\section*{Worked problem: handing a boron profile from hopping to diffusion}

\subsection*{Problem}

A kinetic Monte Carlo run moves boron atoms between the layers of a silicon crystal. Its mean profile is then handed to a solver for the diffusion equation. The model has the following premises. The layers form an infinite line of spacing $a$. Each atom hops at a constant rate $k$ to the next layer on the right and at the same rate $k$ to the next layer on the left, independently of all other atoms. The diffusion solver has no discretisation error of its own, so the difference studied here comes from the change of model alone.

At the hand-over, $t=0$, the mean number of boron atoms in layer $j$ of the simulation cell is
\begin{equation}
n_j(0)=\bar n+A_0\cos(qaj),\qquad q=\frac{2\pi}{\lambda}.
\label{eq:start}
\end{equation}
The feature size is taken as the full period $\lambda$ of this modulation. The data are:
\begin{itemize}
\item layer spacing $a=0.136$ nm and feature period $\lambda=2$ nm;
\item square cell cross-section of side $L=100$ nm;
\item mean $\bar n=200$ atoms per layer and amplitude $A_0=100$ atoms per layer;
\item assumed hop rate $k=10\ \mathrm{s^{-1}}$ in each direction;
\item time after the hand-over $t=1$ s;
\item tolerated relative error of the damping rate $\varepsilon_{\mathrm{tol}}=1\%$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the damping rate of the modulation in both models, and the relation between $D$ and $k$.
\item[(b)] Find the relative error of the damping rate caused by the hand-over.
\item[(c)] Compare the two amplitudes at time $t$, and find the largest difference that they reach at any time.
\item[(d)] Find a feature period above which the error of the damping rate is guaranteed to stay within the tolerance.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Damping rates.}
Layer $j$ gains atoms from its two neighbours and loses atoms to both. The mean numbers therefore obey
\begin{equation}
\frac{dn_j}{dt}=k\left(n_{j+1}+n_{j-1}-2n_j\right).
\label{eq:master}
\end{equation}
Insert $n_j=\bar n+A(t)\cos(qaj)$. The constant $\bar n$ cancels on the right, and the identity
\begin{equation}
\cos[qa(j+1)]+\cos[qa(j-1)]=2\cos(qa)\cos(qaj)
\end{equation}
leaves $dA/dt=-\Gamma A$ with
\begin{equation}
\Gamma=2k\left(1-\cos qa\right).
\label{eq:gamma}
\end{equation}

The solver works with the concentration $c(x,t)$, which at the hand-over satisfies $c(ja,0)=n_j(0)/(L^2a)$. Its initial modulation has the amplitude
\begin{equation}
\frac{A_0}{L^2a}=0.0735\ \mathrm{nm^{-3}}.
\end{equation}
Under $\partial c/\partial t=D\,\partial^2c/\partial x^2$, a mode proportional to $\cos qx$ decays at the rate
\begin{equation}
\Gamma_{\mathrm c}=Dq^2.
\label{eq:cont}
\end{equation}

The two models must agree for long waves. Since $1-\cos qa=q^2a^2/2-q^4a^4/24+\dots$, equation~\eqref{eq:gamma} becomes
\begin{equation}
\Gamma=ka^2q^2\left(1-\frac{q^2a^2}{12}+\dots\right),
\label{eq:series}
\end{equation}
and agreement as $q\to0$ requires
\begin{equation}
D=ka^2.
\end{equation}
Here $k$ is the rate in one direction; the total rate of leaving a layer is $2k$. The data give
\begin{equation}
D=(10\ \mathrm{s^{-1}})(0.136\ \mathrm{nm})^2=0.185\ \mathrm{nm^2\,s^{-1}}.
\end{equation}
This value rests on the assumed hop rate.

\paragraph{(b) Error of the damping rate.}
Let $\theta=qa$, and define the relative error as
\begin{equation}
\varepsilon=\frac{\Gamma_{\mathrm c}-\Gamma}{\Gamma_{\mathrm c}}
=1-\frac{2(1-\cos\theta)}{\theta^2}
=1-\left[\frac{\sin(\theta/2)}{\theta/2}\right]^2 .
\label{eq:eps}
\end{equation}
For $0<\theta\le\pi$ the bracket lies between 0 and 1, so $\varepsilon>0$: the diffusion solver damps the modulation faster than the hopping model does. The hop rate has cancelled, and $\varepsilon$ depends on $a/\lambda$ alone.

For the given feature,
\begin{equation}
q=\frac{2\pi}{2\ \mathrm{nm}}=3.1416\ \mathrm{nm^{-1}},\qquad
\theta=qa=0.42726.
\end{equation}
The two rates are
\begin{align}
\Gamma_{\mathrm c}&=Dq^2=1.8255\ \mathrm{s^{-1}},\\
\Gamma&=2k(1-\cos\theta)=1.7979\ \mathrm{s^{-1}}.
\end{align}
Equation~\eqref{eq:eps} then gives
\begin{equation}
\varepsilon=1.51\%.
\end{equation}
The leading term of the series, $\theta^2/12$, gives $1.52\%$.

\paragraph{(c) Error of the amplitude.}
Expressed in atoms per layer, the amplitudes after the hand-over are
\begin{equation}
A_{\mathrm{hop}}(t)=A_0e^{-\Gamma t},\qquad
A_{\mathrm{dif}}(t)=A_0e^{-\Gamma_{\mathrm c}t}.
\end{equation}
At $t=1$ s they are $A_{\mathrm{hop}}=16.56$ and $A_{\mathrm{dif}}=16.11$ atoms per layer. The solver's amplitude is too small by the fraction
\begin{equation}
1-\frac{A_{\mathrm{dif}}}{A_{\mathrm{hop}}}
=1-e^{-\varepsilon\Gamma_{\mathrm c}t}
=2.72\%.
\end{equation}
This fraction grows with time, while both amplitudes decay. The difference $A_{\mathrm{hop}}-A_{\mathrm{dif}}$ vanishes at $t=0$ and as $t\to\infty$, and is positive in between. Its derivative is zero when
\begin{equation}
\Gamma e^{-\Gamma t}=\Gamma_{\mathrm c}e^{-\Gamma_{\mathrm c}t}.
\end{equation}
With $\Gamma=(1-\varepsilon)\Gamma_{\mathrm c}$, this has the single solution
\begin{equation}
t_*=-\frac{\ln(1-\varepsilon)}{\varepsilon\,\Gamma_{\mathrm c}}
=0.552\ \mathrm{s},
\end{equation}
which is therefore the maximum. The stationarity condition also gives $A_{\mathrm{dif}}(t_*)=(1-\varepsilon)A_{\mathrm{hop}}(t_*)$, so that
\begin{equation}
\frac{A_{\mathrm{hop}}(t_*)-A_{\mathrm{dif}}(t_*)}{A_0}
=\varepsilon\,e^{-\Gamma t_*}
=\varepsilon\,(1-\varepsilon)^{(1-\varepsilon)/\varepsilon}
=0.560\%.
\label{eq:peak}
\end{equation}
For $A_0=100$ atoms per layer, the largest difference is $0.560$ atoms per layer. The time $t_*$ depends on the assumed hop rate, but the largest difference does not.

\paragraph{(d) A sufficient feature period.}
Start from $\cos u\le1$ and integrate four times, each time from zero to a positive upper limit. The successive results are
\begin{equation}
\sin\theta\le\theta,\quad
1-\cos\theta\le\frac{\theta^2}{2},\quad
\theta-\sin\theta\le\frac{\theta^3}{6},\quad
\frac{\theta^2}{2}-(1-\cos\theta)\le\frac{\theta^4}{24}.
\end{equation}
Division of the last inequality by $\theta^2/2$ turns its left side into $\varepsilon$, hence
\begin{equation}
\varepsilon\le\frac{\theta^2}{12}=\frac{\pi^2a^2}{3\lambda^2}.
\end{equation}
The leading term of the error is thus an upper bound. The tolerance is met for every period
\begin{equation}
\lambda\ge\lambda_{\mathrm s}=\frac{\pi a}{\sqrt{3\,\varepsilon_{\mathrm{tol}}}}
=2.47\ \mathrm{nm}.
\label{eq:lams}
\end{equation}
At $\lambda=\lambda_{\mathrm s}$ the full expression~\eqref{eq:eps} gives $\varepsilon=0.996\%$, which is within the tolerance. The feature of period $2$ nm has $\varepsilon=1.51\%$ and exceeds it. 

The feature period $\lambda$ is varied in the plot of the full error $\varepsilon$ and its upper bound $\theta^2/12$, with the layer spacing fixed at $a=0.136$ nm. The bound lies visibly above the error at short periods, and the two curves merge as $\lambda$ grows. They are already close together where the bound meets the tolerance at $\lambda_{\mathrm s}$, so the sufficient period is only slightly longer than necessary.

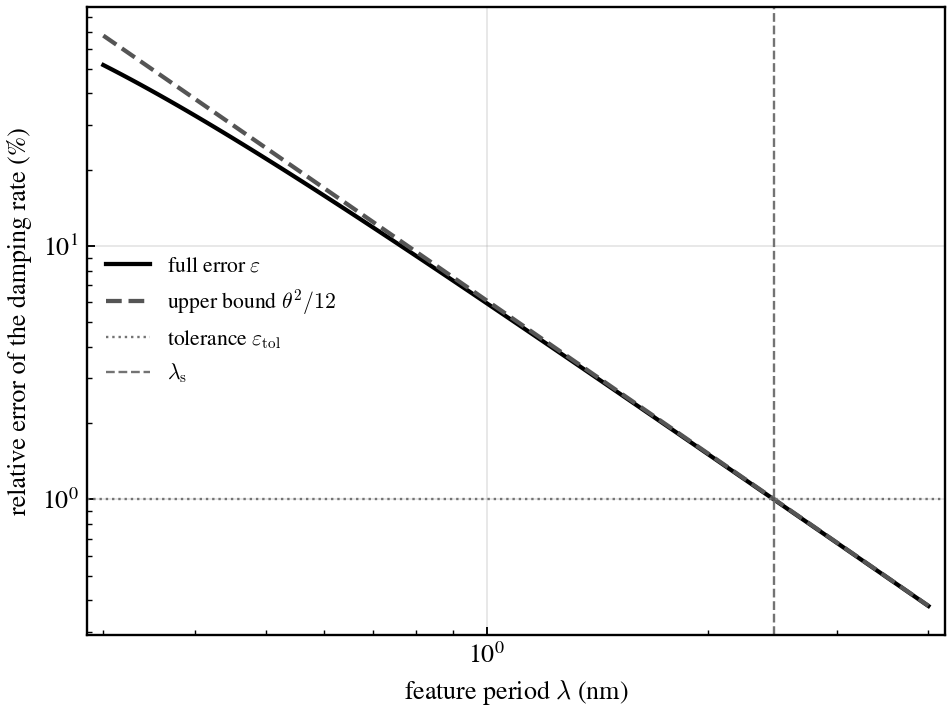

\subsection*{Result}

The hand-over replaces $2k(1-\cos qa)$ by $ka^2q^2$. For the given feature this raises the damping rate by the fraction $\varepsilon/(1-\varepsilon)=1.54\%$ of the hopping value, and the amplitude error never exceeds $0.560\%$ of the amplitude at the hand-over.